Dear colleague,

The force between two curved bodies at close range follows from two quantities: the interaction energy of flat plates at the same distance, and the determinant of a two-by-two curvature tensor. I derive this below, work out the determinant for spheres and cylinders, treat parallel cylinders separately, and end with your silicon tip over graphite.

\textbf{Premises and conventions.} The two bodies are rigid, smooth and convex, and they face each other across vacuum. They have one pair of nearest points, a distance $D$ apart. The $z$ axis runs through this pair along the common normal, and $\mathbf{x}=(x,y)$ are the coordinates perpendicular to it. The bodies move along $z$ without rotating. Let $W(h)$ be the interaction energy per unit area of two flat, parallel half-spaces at distance $h$, with $W\to0$ as $h\to\infty$. I assume that $W$ is continuous and that its integral from $D$ to infinity converges absolutely. The Derjaguin premise is that each element of projected area contributes as if it belonged to flat plates at the local gap $h(\mathbf{x})$:
\begin{equation}
U(D)=\int W\bigl(h(\mathbf{x})\bigr)\,d^2x ,\qquad F=-\frac{dU}{dD}.
\label{premise}
\end{equation}
A positive $F$ is a repulsion, and a negative $F$ an attraction.

\textbf{The gap.} At the nearest points both tangent planes are perpendicular to $z$. To second order the upper surface is therefore $z=D+\frac12\mathbf{x}^TK_1\mathbf{x}$ and the lower one $z=-\frac12\mathbf{x}^TK_2\mathbf{x}$. The eigenvalues of $K_1$ and $K_2$ are the inverse principal radii of curvature, which are non-negative for convex bodies. Subtraction gives
\begin{equation}
h(\mathbf{x})=D+\frac12\,\mathbf{x}^TK\mathbf{x},\qquad K=K_1+K_2 .
\label{gap}
\end{equation}
For now let $\det K>0$, so that $K$ is positive definite. For $D$ small against the radii of curvature I use this quadratic gap over the whole plane; the limit is justified below for dispersion forces.

\textbf{The force.} Rotate the axes so that $K$ becomes diagonal with eigenvalues $k_1,k_2$, and call the rotated coordinates $y_1,y_2$. Put $u_i=\sqrt{k_i}\,y_i$. The rotation preserves area and the stretching multiplies it by $\sqrt{k_1k_2}$, so $d^2x=du_1du_2/\sqrt{\det K}$, while the gap becomes $h=D+u^2/2$ with $u^2=u_1^2+u_2^2$. In polar coordinates, with $dh=u\,du$,
\begin{equation}
U(D)=\frac{2\pi}{\sqrt{\det K}}\int_0^\infty W\!\left(D+\frac{u^2}{2}\right)u\,du
=\frac{2\pi}{\sqrt{\det K}}\int_D^\infty W(h)\,dh .
\label{energy}
\end{equation}
The lower limit is the one place where $D$ still appears. Differentiation gives
\begin{equation}
F(D)=\frac{2\pi\,W(D)}{\sqrt{\det K}} .
\label{force}
\end{equation}
The geometry enters through the length $G=1/\sqrt{\det K}$ alone. The force between the curved bodies is thus proportional to the energy, not to the force, between flat ones.

\textbf{The geometric factor.} Let $K_1$ have eigenvalues $a_1,a_2$ and $K_2$ eigenvalues $b_1,b_2$, and let $\theta$ be the angle between the principal axes belonging to $a_1$ and $b_1$. For two-by-two matrices
\begin{equation}
\det(K_1+K_2)=\det K_1+\det K_2+\mathrm{tr}K_1\,\mathrm{tr}K_2-\mathrm{tr}(K_1K_2).
\end{equation}
The last trace is $(a_1b_1+a_2b_2)\cos^2\theta+(a_1b_2+a_2b_1)\sin^2\theta$. Subtracting it from $(a_1+a_2)(b_1+b_2)$ leaves
\begin{equation}
\det K=a_1a_2+b_1b_2+(a_1b_1+a_2b_2)\sin^2\theta+(a_1b_2+a_2b_1)\cos^2\theta .
\label{det}
\end{equation}

For two spheres, $a_1=a_2=1/R_1$ and $b_1=b_2=1/R_2$. The angle drops out, $\det K=(1/R_1+1/R_2)^2$, and
\begin{equation}
F_{\rm spheres}=2\pi\,\frac{R_1R_2}{R_1+R_2}\,W(D).
\label{spheres}
\end{equation}
Letting $R_2\to\infty$ turns the second sphere into a plane and gives $F=2\pi R\,W(D)$ for a sphere of radius $R$.

For two cylinders, $a_1=1/R_1$, $b_1=1/R_2$ and $a_2=b_2=0$. The angle between the curved directions equals the angle between the cylinder axes, so $\det K=\sin^2\theta/(R_1R_2)$ and, for $0<\theta<\pi$,
\begin{equation}
F_{\rm crossed}=\frac{2\pi\sqrt{R_1R_2}}{\sin\theta}\,W(D).
\label{crossed}
\end{equation}

\textbf{The flat-plate energy for dispersion forces.} Now assume that atoms of the two bodies attract pairwise with energy $-C/r^6$, that these energies add, and that the bodies have uniform atomic densities $n_1$ and $n_2$. One atom at height $z$ above a half-space of density $n_2$ has the energy
\begin{equation}
-Cn_2\int_z^\infty d\zeta\int_0^\infty\frac{2\pi\rho\,d\rho}{(\zeta^2+\rho^2)^3}
=-Cn_2\int_z^\infty\frac{\pi}{2\zeta^4}\,d\zeta=-\frac{\pi Cn_2}{6z^3}.
\label{atom}
\end{equation}
With the Hamaker constant $A=\pi^2Cn_1n_2$, a unit volume of the first body at height $z$ has the energy $-A/(6\pi z^3)$. Integration over all heights above $D$ gives
\begin{equation}
W(D)=-\int_D^\infty\frac{A}{6\pi z^3}\,dz=-\frac{A}{12\pi D^2}.
\label{plates}
\end{equation}
The force per unit area is $p(h)=-dW/dh=-A/(6\pi h^3)$.

\textbf{Why the quadratic gap suffices as $D\to0$.} Keep the shapes fixed, with $\det K>0$ and a finite projected overlap area $S$. Since $\partial h/\partial D=1$, the premise (\ref{premise}) gives $F=\int p(h)\,d^2x$. Draw a small disc of fixed radius $\epsilon$ around the axis.

Outside the disc the gap stays above some $H>0$ that does not depend on $D$. That region contributes at most $SA/(6\pi H^3)$ in magnitude, which stays finite while (\ref{force}) grows as $D^{-2}$. The same holds for the part of the quadratic-gap integral outside the disc: it is at most $2\pi G|W(H')|$, where $H'>0$ is the smallest value of $\frac12\mathbf{x}^TK\mathbf{x}$ on the rim.

Inside the disc the terms beyond second order are at most a fraction $\delta$ of $\frac12\mathbf{x}^TK\mathbf{x}$, and $\delta\to0$ with $\epsilon$, because these terms are of third order and $K$ is positive definite. The true gap therefore lies between the quadratic gaps with tensors $(1-\delta)K$ and $(1+\delta)K$. Their forces are (\ref{force}) divided by $1-\delta$ and by $1+\delta$. Letting $D\to0$ first and $\epsilon\to0$ afterwards shows that the ratio of $F$ to (\ref{force}) tends to 1.

\textbf{Parallel cylinders.} At $\theta=0$ the determinant vanishes, and the meaningful quantity is the energy per length $L$ of long cylinders, with end effects left out. The gap depends on one coordinate:
\begin{equation}
h(x)=D+\frac{x^2}{2\bar R},\qquad \bar R=\frac{R_1R_2}{R_1+R_2}.
\end{equation}
Insert (\ref{plates}) and substitute $x=\sqrt{2\bar RD}\,t$:
\begin{equation}
\frac{U}{L}=-\frac{A}{12\pi}\int_{-\infty}^{\infty}\frac{dx}{h(x)^2}
=-\frac{A\sqrt{2\bar RD}}{12\pi D^2}\int_{-\infty}^{\infty}\frac{dt}{(1+t^2)^2}.
\end{equation}
With $t=\tan s$ the last integral becomes $\int_{-\pi/2}^{\pi/2}\cos^2s\,ds=\pi/2$. Since $\sqrt2/24=1/(12\sqrt2)$,
\begin{equation}
\frac{U}{L}=-\frac{A}{12\sqrt2\,D^{3/2}}\sqrt{\frac{R_1R_2}{R_1+R_2}} .
\label{parallel}
\end{equation}

\textbf{Sphere over a plane: where the force arises, and its error.} Equations (\ref{force}) and (\ref{plates}) give
\begin{equation}
F=-\frac{AR}{6D^2},\qquad U=-\frac{AR}{6D}.
\label{tip}
\end{equation}
The part of the force from gaps between $D$ and $H$ is $2\pi R\int_D^Hp\,dh=2\pi R\,[W(D)-W(H)]$. For $H=2D$ this is $1-1/4=3/4$ of the total. The gap reaches $2D$ at the lateral distance $r=\sqrt{2RD}$, so a disc of that radius carries three quarters of the force.

The pairwise sum can also be done for the complete sphere without the Derjaguin premise. A horizontal slice at height $z$ has area $\pi(z-D)(D+2R-z)$, hence
\begin{equation}
U_{\rm sum}=-\frac A6\int_D^{D+2R}\frac{(z-D)(D+2R-z)}{z^3}\,dz .
\end{equation}
The integrand vanishes at both limits, so the derivative acts on the numerator alone:
\begin{equation}
F_{\rm sum}=\frac A3\int_D^{D+2R}\frac{z-D-R}{z^3}\,dz
=\frac A3\left[-\frac1z+\frac{D+R}{2z^2}\right]_D^{D+2R}
=-\frac{2AR^3}{3D^2(D+2R)^2}.
\label{sum}
\end{equation}
Dividing (\ref{tip}) by this result gives
\begin{equation}
\frac{F}{F_{\rm sum}}=\left(1+\frac{D}{2R}\right)^2 .
\label{ratio}
\end{equation}
Within the pairwise model the Derjaguin force is thus too strong at every finite $D$, by a relative amount that tends to $D/R$ as $D/R\to0$.

\textbf{Your tip.} I model the silicon tip as a sphere of radius $R=10$ nm and the graphite as a homogeneous half-space, at a gap $D=0.5$ nm. Both materials enter through one assumed Hamaker constant, $A=1.2$ eV, so the numbers below are those of the model. The flat-plate energy (\ref{plates}) is
\begin{equation}
W(D)=-20.4\ \mathrm{mJ/m^2}.
\end{equation}
Multiplication by $2\pi R$ gives the force, and (\ref{tip}) the energy:
\begin{equation}
F=-1.28\ \mathrm{nN},\qquad U=-4\ \mathrm{eV}.
\end{equation}
Three quarters of this attraction comes from a disc of radius $\sqrt{2RD}=3.16$ nm under the apex. The complete pairwise sum (\ref{sum}) gives $F_{\rm sum}=-1.22$ nN, so at this gap the Derjaguin force exceeds it in magnitude by 5.1 per cent.

The magnitude of the force between tip and graphite is plotted against the gap $D$, from the Derjaguin formula (\ref{tip}) and from the complete pairwise sum (\ref{sum}), with $R=10$ nm and $A=1.2$ eV held fixed. The two curves nearly coincide at small gaps and separate as $D$ approaches the diameter of the sphere. At $D=2R$ the Derjaguin force is 4 times the pairwise sum, and beyond it the sum falls off ever more steeply than the Derjaguin line.

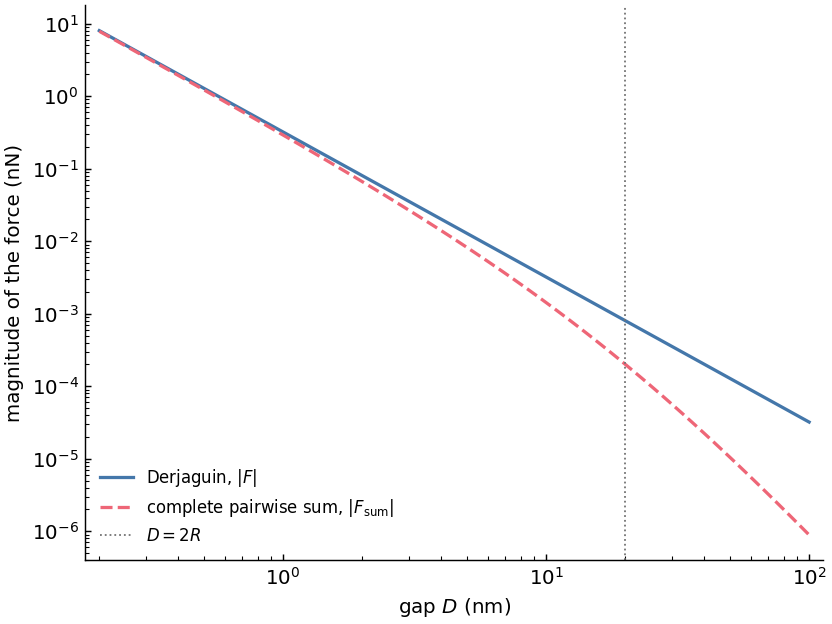

Yours sincerely